Closed run length of a CUSUM for exponential gaps: what is the smallest model that gives it exactly?

QUESTION

I log X, the number of wafers between successive large particles in a W deposition chamber. In the continuous limit I treat the gaps X₁, X₂, … as independent exponential variables of rate v per wafer, so the mean gap is 1/v. To flag gaps that have become longer I run the chart

S₀ = 0,  Sₜ = max(0, Sₜ₋₁ + Xₜ − k),  alarm at the first t with Sₜ > h.

For 0 < h ≤ k I have this average run length (ARL) from zero:

ARL = exp(vh) [exp(vk) + 1 − vh] − 1.

S takes a continuum of values, yet the answer is this short. Is there a model with a handful of states that gives it exactly? My chart has k = 25 wafers and h = 20 wafers, and for the numbers I take an assumed mean gap of 10 wafers.

ANSWER

Yes: two states and an alarm are enough. The ARL counts gaps, including the one that raises the alarm. I write

a = vk,  b = vh,  q = 1 − e⁻ᵇ.

1. Why two states suffice

Before the alarm, give the chart one of two labels:

Z: S = 0
U: 0 < S ≤ h

Suppose the chart stands at S = s. The next value is positive if X > k − s. Since s ≤ h ≤ k, the threshold k − s is not negative, and the exponential tail gives

Pr(next S > 0 | s) = e^(−v(k−s)).

Call this event an excess. Given an excess, the new value is y = X − (k − s), the part of X beyond the threshold. An exponential variable has no memory, so y is again exponential with rate v, whatever s was. Two things follow.

• Each excess raises the alarm with probability Pr(y > h) = e⁻ᵇ, and lands in U with probability q.
• Given that it lands in U, the value of S has the density

f(s) = v e^(−vs) / q,  0 < s ≤ h,

and this density does not depend on the earlier path.

The label therefore carries all the information about the past that the future needs. The sequence of labels is a Markov chain, with no grid and no approximation.

A direct check is the probability that the first three values all lie in U. In the scaled values uᵢ = vSᵢ, the joint density is

e^(−(u₁+a)) · e^(−(u₂+a−u₁)) · e^(−(u₃+a−u₂)) = e^(−3a) e^(−u₃).

Integrating each uᵢ from 0 to b gives e^(−3a) b² q. The chain must reproduce this product, and with the probabilities of the next section it does: (e⁻ᵃ q)(e⁻ᵃ b)(e⁻ᵃ b).

2. The transition probabilities

From Z, an excess has probability e⁻ᵃ. From U, it has the average of e^(−v(k−s)) over f:

r = ∫₀ʰ e^(−v(k−s)) v e^(−vs) / q ds = e⁻ᵃ b / q.

The two exponentials in s cancel, which is where the bare factor b = vh comes from. The full model is:

Z → Z: 1 − e⁻ᵃ
Z → U: e⁻ᵃ q
Z → alarm: e⁻ᵃ e⁻ᵇ

U → Z: 1 − r
U → U: r q = e⁻ᵃ b
U → alarm: r e⁻ᵇ

3. Solving it by counting visits

Start in Z. Let n_Z and n_U be the expected numbers of times the chart stands in Z and in U before the alarm, with the start included in n_Z. One gap is drawn at each visit, so ARL = n_Z + n_U.

These numbers are finite. From any s in [0, h] the next gap raises the alarm with probability e^(−v(k+h−s)), which is at least e^(−(a+b)). The mean run length is therefore at most e^(a+b).

Now count excesses. Each one raises the alarm with probability e⁻ᵇ, independently of the past, and the run ends at the first that does. The expected number of excesses is thus eᵇ. All but the last land in U:

n_U = eᵇ − 1.

The same expected number of excesses, counted by the state they start from, is

n_Z e⁻ᵃ + n_U r = eᵇ.

Because eᵇ − 1 = q eᵇ, the second term is n_U r = q eᵇ · e⁻ᵃ b / q = e⁻ᵃ b eᵇ. Hence

n_Z = eᵇ (eᵃ − b).

Adding the two parts gives

ARL = eᵇ (eᵃ − b) + eᵇ − 1 = eᵇ (eᵃ + 1 − b) − 1,

which is your formula with a = vk and b = vh.

4. The numbers

Your settings give a = 2.50 and b = 2. The transition probabilities are:

Z → Z: 0.918
Z → U: 0.0710
Z → alarm: 0.0111

U → Z: 0.810
U → U: 0.164
U → alarm: 0.0257

The visit counts are n_Z = 75.24 and n_U = 6.389. Their sum is

ARL = 81.63 gaps.

Let M be the 2 × 2 matrix of transitions among Z and U, and let 1 stand for the identity matrix. The first row of (1 − M)⁻¹ contains n_Z and n_U. Inverting the matrix numerically gives a row sum of 81.63, in agreement with the closed form.

5. Comparison with the general statement

The continuous chart has a mean run length L(s) for every starting value s in [0, h]. Conditioning on the first gap gives

L(s) = 1 + [1 − e^(−v(k−s))] L(0) + e^(−v(k−s)) C,

C = ∫₀ʰ L(y) v e^(−vy) dy.

At s = 0 this reads L(0) = eᵃ + C. Substituting C = L(0) − eᵃ back into the equation leaves

L(s) = 1 + L(0) − e^(vs).

Put this into the integral for C:

C = [1 + L(0)] q − b.

Equating the two expressions for C and using 1 − q = e⁻ᵇ,

L(0) e⁻ᵇ = eᵃ + q − b,

L(0) = eᵇ (eᵃ + 1 − b) − 1.

The integral equation and the two-state chain agree for every v > 0 and 0 < h ≤ k.

The chain also shows what its second state means. Let L_U be the mean remaining run length from label U. The first-step equation from Z is

L(0) = 1 + (1 − e⁻ᵃ) L(0) + e⁻ᵃ q L_U,

so L_U = [L(0) − eᵃ] / q = C / q. This is the average of L(s) over the density f. For your chart L_U = 80.32 gaps, while a start at the upper edge s = h has L(h) = 75.24 gaps. State U stands for the whole interval with its exponential weight, and not for one chosen point in it.

The condition h ≤ k enters at one place: k − s must not be negative for any s that the chart can hold. If h were larger than k, a value s between k and h would give e^(−v(k−s)) > 1, which is no probability, and the derivation would stop there.

6. Whole wafers and the continuous limit

The same two states also solve the chart for whole wafers. Let each wafer independently bring a large particle with probability p = 1 − e⁻ᵛ, and let X = 1, 2, 3, … count the wafers up to and including the next one that does. Then Pr(X > n) = e^(−vn) for whole n ≥ 0. Take k and h as whole numbers with 1 ≤ h ≤ k.

The geometric distribution has no memory either. An excess lands on y = j with probability p e^(−v(j−1)), and it still raises the alarm with probability e⁻ᵇ. One entry of the model needs a new calculation:

r q = Σⱼ₌₁ʰ p e^(−v(j−1)) e^(−v(k−j)) = e⁻ᵃ h p eᵛ = e⁻ᵃ β,

β = h (eᵛ − 1).

So β replaces b in r, while q and e⁻ᵇ stay as they were. Repeating the count of section 3 gives

ARL(whole wafers) = eᵇ (eᵃ + 1 − β) − 1.

With your k, h and v this is 80.86 gaps, against 81.63 in the continuous model. I checked it against the full chain with one state for each whole value S = 0, 1, …, h, which returns 80.86. The whole-wafer model has the mean gap 1/p = 10.51 wafers, because it matches the tail e^(−vn) and not the mean.

Since eᵛ − 1 > v for v > 0, β exceeds b, and the whole-wafer ARL is the smaller of the two. The difference is

ARL(continuous) − ARL(whole wafers) = eᵇ h (eᵛ − 1 − v).

The continuous limit lets v → 0 with a = vk and b = vh held fixed. Then β = b (eᵛ − 1)/v → b, and your formula follows.

7. Reading the result for the chamber

At fixed k and h,

d(ARL)/dv = (k + h) e^(v(k+h)) − v h² e^(vh).

Because vh ≤ vk < e^(vk), the second term is smaller than h e^(v(k+h)), so the derivative is positive. A longer mean gap means a smaller v and hence a shorter run to the alarm. The chart thus responds to a fall in the rate of large particles.

To express the run in wafers, use Wald's identity. The gaps are independent with the same finite mean, the alarm is decided from the gaps seen so far, and the ARL is finite. Therefore

mean number of wafers to the alarm = ARL / v.

For an assumed longer mean gap of 20 wafers, present from the start of the run, the two cases compare as follows:

Mean gap 10 wafers: ARL 81.63 gaps, or 816.3 wafers
Mean gap 20 wafers: ARL 8.488 gaps, or 169.8 wafers

In this model the longer mean gap brings the alarm sooner on both counts.

The mean run to the alarm, counted in gaps and in wafers, is plotted on a logarithmic scale against the mean gap 1/v, with k = 25 and h = 20 wafers held fixed. The count in gaps falls throughout, whereas the count in wafers falls steeply at first, passes through a shallow minimum and then rises slowly.

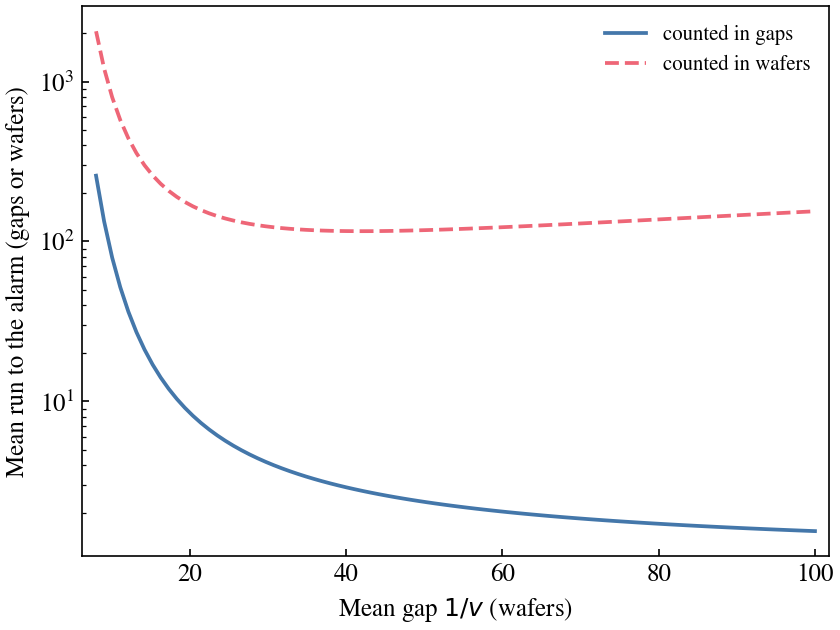

